# Zener ordering of tetragonal interstitials in mean field

**Lecturer:** The model for Fe–N martensite is a body-centred cubic iron crystal with nitrogen on octahedral sites. Each such site has two host neighbours at $a/2$ along one cube axis and four at $a/\sqrt2$ across it, where $a$ is the cubic lattice parameter. An interstitial therefore belongs to one of three variants, $p=x,y,z$, named after that axis. Let $n_p$ be the fraction in variant $p$, with $n_x+n_y+n_z=1$. There are $c$ interstitials per host atom, and $\Omega$ is the volume per host atom.

**Student:** What exactly do you assume about their interaction?

**Lecturer:** These are the premises.

1. The crystal is uniform, a single domain, and free of external stress. Its homogeneous strain $\varepsilon$ is small and is measured from the interstitial-free cubic crystal.
2. The elastic constants are those of a stable cubic crystal, so $C_{11}>C_{12}$. They, $\Omega$ and the strain coefficients below do not depend on $T$, $c$ or the $n_p$.
3. If all interstitials are in variant $p$, the stress-free strain is $c\lambda^{(p)}$. The tensor $\lambda^{(p)}$ is diagonal in the cube axes, with $\lambda_1$ along $p$ and $\lambda_2\neq\lambda_1$ across it.
4. At zero homogeneous strain, the energy does not depend on the $n_p$.
5. Interstitials are dilute: site blocking is dropped from the entropy.

## The elastic energy

**Lecturer:** Up to a constant, the energy per volume is quadratic in the strain, plus a linear coupling:

$$u=\tfrac12\,\varepsilon:C:\varepsilon-c\,\bar\lambda:C:\varepsilon,\qquad \bar\lambda=\sum_p n_p\lambda^{(p)}.$$

The stress is $\partial u/\partial\varepsilon=C:(\varepsilon-c\bar\lambda)$. Setting it to zero gives $\varepsilon=c\bar\lambda$, because $C$ is positive definite. This agrees with premise 3 when one variant holds all the interstitials.

**Student:** Why not write $\tfrac12(\varepsilon-c\bar\lambda):C:(\varepsilon-c\bar\lambda)$? It gives the same stress, and its minimum is zero for every choice of $n_p$. Then nothing would favour order.

**Lecturer:** The two expressions differ by $\tfrac12c^2\,\bar\lambda:C:\bar\lambda$. That term depends on the $n_p$ and survives at $\varepsilon=0$, so premise 4 excludes it. The stress alone cannot decide between the two forms; the energy of the clamped crystal does. With premise 4, relaxation gives

$$u_{\min}=-\tfrac12c^2\,\bar\lambda:C:\bar\lambda .$$

**Student:** That includes the volume expansion, which shouldn't care about orientation.

**Lecturer:** It separates. For a diagonal tensor with entries $e_i$, cubic symmetry gives

$$e:C:e=(C_{11}-C_{12})\sum_i e_i^2+C_{12}\Big(\sum_i e_i\Big)^2 .$$

Here $\bar\lambda_i=\lambda_2+n_i(\lambda_1-\lambda_2)$. The trace is $\lambda_1+2\lambda_2$, independent of the $n_p$. The sum of squares is

$$\sum_i\bar\lambda_i^2=3\lambda_2^2+2\lambda_2(\lambda_1-\lambda_2)+(\lambda_1-\lambda_2)^2\sum_i n_i^2 .$$

Only its last term depends on orientation. The number of interstitials per volume is $c/\Omega$, so I multiply $u_{\min}$ by $\Omega/c$ to get the energy per interstitial. Relative to equal populations it is

$$E=-\frac J2\Big(\sum_p n_p^2-\frac13\Big),\qquad J=c\,\Omega\,(C_{11}-C_{12})(\lambda_1-\lambda_2)^2 .$$

**Student:** Where is the Potts model in this?

**Lecturer:** Take $N$ interstitials and give each pair in the same variant the energy $-J/N$. With $N_p=Nn_p$, the energy per interstitial is

$$-\frac{J}{N^2}\sum_p\frac{N_p(N_p-1)}2=-\frac J2\sum_p n_p^2+\frac{J}{2N}.$$

The last term vanishes as $N\to\infty$. What remains is our energy up to a constant, so this is a three-state Potts model with equal coupling between all pairs.

## The entropy

**Lecturer:** Without site blocking, the number of assignments to variants is $N!/(N_x!N_y!N_z!)$. Stirling's formula gives the entropy per interstitial, $-k\sum_p n_p\ln n_p$, with $k$ Boltzmann's constant. Relative to equal populations, the free energy per interstitial is

$$g=-\frac J2\Big(\sum_p n_p^2-\frac13\Big)+kT\Big(\sum_p n_p\ln n_p+\ln3\Big).$$

**Student:** Two nitrogen atoms can't share a site. What does dropping that do?

**Lecturer:** There is one site of each variant per host atom, and a site of variant $p$ is filled with probability $cn_p$. Random filling adds $(kT/c)\sum_p(1-cn_p)\ln(1-cn_p)$ to the free energy per interstitial. Since $(1-x)\ln(1-x)=-x+x^2/2+\dots$, this equals $kT\big(-1+\tfrac c2\sum_p n_p^2+\dots\big)$. To leading order, blocking replaces $J$ by $J-c\,kT$. The change disappears when $c\to0$ at fixed $J/kT$, which is the limit meant by premise 5.

## Why one order parameter is enough

**Student:** I expect you now to set two populations equal. Why couldn't all three differ?

**Lecturer:** First, no population vanishes at a minimum. Moving a small fraction $\delta$ into an empty variant changes $g$ by $kT\,\delta\ln\delta$ plus terms of order $\delta$, and the sum is negative for small enough $\delta$. A minimum is therefore an interior stationary point. With a Lagrange multiplier for $\sum_p n_p=1$, every $n_p$ satisfies

$$kT\ln n_p-Jn_p=\text{the same constant}.$$

The left side is strictly concave in $n_p$, so it takes any value at most twice. Among three populations, at least two are equal. Call the remaining axis $z$ and write

$$n_z=\frac{1+2\eta}3,\qquad n_x=n_y=\frac{1-\eta}3,\qquad -\tfrac12<\eta<1 .$$

Then $\sum_p n_p^2-\tfrac13=\tfrac23\eta^2$, and

$$g(\eta)=-\frac J3\eta^2+kT\,s(\eta),$$

$$s(\eta)=\frac{1+2\eta}3\ln(1+2\eta)+\frac{2(1-\eta)}3\ln(1-\eta).$$

The first term is the strain energy $-(J/3)\eta^2$ per interstitial. The relaxed strain obeys $\varepsilon_{zz}-\varepsilon_{xx}=c(\lambda_1-\lambda_2)\eta$, so nonzero $\eta$ makes the crystal tetragonal.

**Student:** Negative $\eta$ gives the same strain energy. Why prefer one sign?

**Lecturer:** The entropy decides. For $0<\eta<\tfrac12$,

$$\frac{d}{d\eta}\big[s(\eta)-s(-\eta)\big]=\frac23\ln\frac{1-4\eta^2}{1-\eta^2}<0 .$$

The bracket is zero at $\eta=0$, so $s(\eta)<s(-\eta)$ there. Each state with negative $\eta$ thus has a higher free energy than its positive counterpart. In an ordered equilibrium state, one variant is favoured over two equal ones.

## The transition temperature

**Lecturer:** Differentiation gives

$$g'(\eta)=\frac23\left[kT\ln\frac{1+2\eta}{1-\eta}-J\eta\right].$$

**Student:** The usual move would be to expand in $\eta$. But a jump needn't be small.

**Lecturer:** We can avoid the expansion. Put $\eta=\tfrac14+v$, with $-\tfrac34<v<\tfrac34$. Then

$$\ln\frac{1+2\eta}{1-\eta}=\ln\frac{2(3/4+v)}{3/4-v}=\ln2+2\,\mathrm{artanh}\frac{4v}3 ,$$

so that

$$g'=\frac23\left[\Big(kT\ln2-\frac J4\Big)+2kT\,\mathrm{artanh}\frac{4v}3-Jv\right].$$

The last two terms are odd in $v$. The constant vanishes at

$$kT_c=\frac{J}{4\ln2}.$$

At this temperature $g'$ is odd about $\eta=\tfrac14$, hence $g$ is even about it. Since $g(0)=0$, also $g(\tfrac12)=0$.

**Student:** Equal values don't make them minima.

**Lecturer:** The bracket at $T_c$ vanishes at $v=0$. It also vanishes at $v=\tfrac14$, since $\mathrm{artanh}\tfrac13=\tfrac12\ln2$ and $kT_c\ln2=J/4$. For $v>0$ it is strictly convex, so it is negative between these zeros and positive beyond $\tfrac14$. Thus $v=\tfrac14$ is a minimum of $g$, and by evenness so is $v=-\tfrac14$. These are $\eta=\tfrac12$ and $\eta=0$, with a maximum between them at $\eta=\tfrac14$. At $T_c$ we have $g\ge0$, with equality at just these two minima.

**Student:** Now leave $T_c$. How do you know which state wins?

**Lecturer:** Compare the two temperatures at fixed $\eta$:

$$g(\eta,T)=g(\eta,T_c)+k(T-T_c)\,s(\eta).$$

The function $s$ is positive for $\eta\ne0$, because equal populations uniquely maximise the entropy. Above $T_c$, every $\eta\neq0$ therefore has $g>0$, and the cubic state is the equilibrium state. Below $T_c$, $g(\tfrac12,T)<0$, so the cubic state has lost.

The ordered minimum lies above the cubic one just above $T_c$, level with it at $T_c$, and below it just below $T_c$, with a barrier between them each time. The curves show $g/J$ against $\eta$ at $T_c$ and at temperatures 0.5 percent higher and lower, with $J$ held fixed.

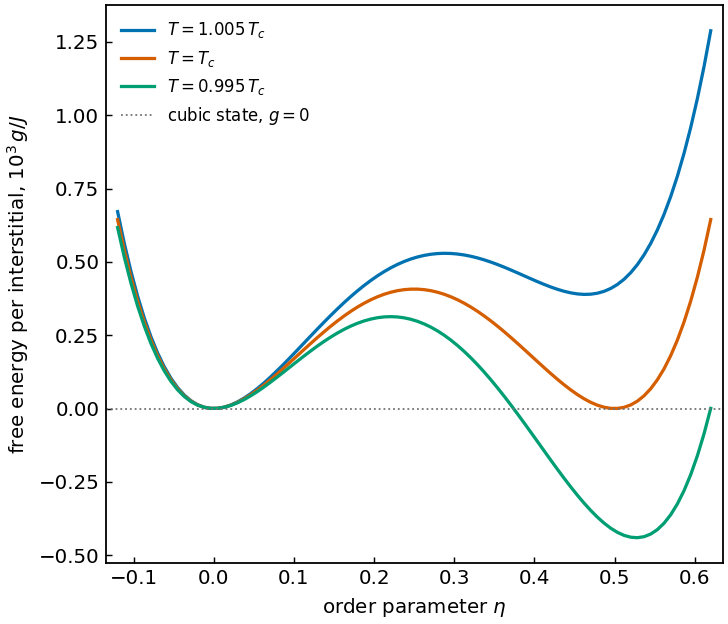

**Student:** Could the order parameter still grow continuously from zero just below $T_c$?

**Lecturer:** That requires a minimum with $g<0$ arbitrarily close to $\eta=0$. But $g'(0)=0$ and

$$g''(0)=2\Big(kT-\frac J3\Big),$$

which is positive at $T_c$ because $4\ln2<3$. The curvature remains positive in a fixed neighbourhood of $\eta=0$ for temperatures close enough to $T_c$, so $g\ge0$ there. Outside neighbourhoods of $0$ and $\tfrac12$, $g(\eta,T_c)$ has a positive lower bound, which a small enough cooling cannot remove. The equilibrium value must therefore approach $\tfrac12$ as $T\to T_c$ from below. It jumps from $0$ to $\tfrac12$ on cooling.

**Student:** Does the jump carry a latent heat?

**Lecturer:** At $\eta=\tfrac12$ the energy is $-J/12$ relative to the cubic state. The entropy is lower by $k\,s(\tfrac12)=\tfrac13k\ln2$. Multiplying by $T_c$ gives $J/12$, so the two free energies match. The transition is first order, with latent heat $J/12$ per interstitial.

## The instability of the cubic state

**Student:** You tested the curvature along one axis. Might the cubic state give way sooner in another direction?

**Lecturer:** Take $n_p=\tfrac13+\delta_p$ with $\sum_p\delta_p=0$. To second order,

$$g=\frac12(3kT-J)\sum_p\delta_p^2 .$$

Every direction has the same threshold,

$$kT_i=\frac J3 .$$

Below it, the cubic state is unstable. At the threshold itself, the expansion $s=\eta^2-\tfrac13\eta^3+\dots$ leaves $g=-\tfrac13kT_i\eta^3+\dots$, so a small positive $\eta$ already lowers $g$. The ratio $T_i/T_c=\tfrac43\ln2$ is 0.924. Between $T_i$ and $T_c$, the cubic state is metastable.

**Student:** And below $T_i$, how many ordered solutions must I check?

**Lecturer:** One with positive $\eta$. The bracket in $g'$ starts at zero with negative slope. It is concave up to $\eta=\tfrac14$, so it is still negative there. Beyond that point it is convex and rises to $+\infty$, so it crosses zero once. That crossing is the equilibrium state, since negative $\eta$ has been ruled out.

## Numerical illustration: a model of Fe–N martensite

**Student:** Then put in numbers for 0.02 nitrogen atoms per iron atom at 300 K.

**Lecturer:** For the host I take $C_{11}=$ 232.2 GPa and $C_{12}=$ 135.6 GPa, compiled values at 300 K listed by Xianwei Sha (2006). The other parameters are assumed: $\Omega=$ 12 Å³, $\lambda_1=$ 0.8 and $\lambda_2=$ −0.1. By premise 2, the same elastic constants serve at every temperature of the model. Then

- $J=$ 117 meV;
- $T_c=J/(4k\ln2)=$ 491 K;
- $T_i=J/(3k)=$ 453 K.

**Student:** So at 300 K the model is below both temperatures, and the cubic state is unstable. How ordered is it?

**Lecturer:** Solving $kT\ln[(1+2\eta)/(1-\eta)]=J\eta$ for its positive root gives $\eta=$ 0.963. The favoured variant holds a fraction $n_z=$ 0.975 of the nitrogen, and the tetragonal strain $\varepsilon_{zz}-\varepsilon_{xx}$ is 1.73 percent.

**Student:** What if I keep the temperature fixed and remove nitrogen?

**Lecturer:** Since $J$ is proportional to $c$, the condition $J=4kT\ln2$ fixes a transition composition:

$$c_c=\frac{4kT\ln2}{\Omega(C_{11}-C_{12})(\lambda_1-\lambda_2)^2}.$$

At 300 K it is 0.0122 nitrogen atoms per iron atom. In this model, equilibrium is cubic below that composition and tetragonal above it.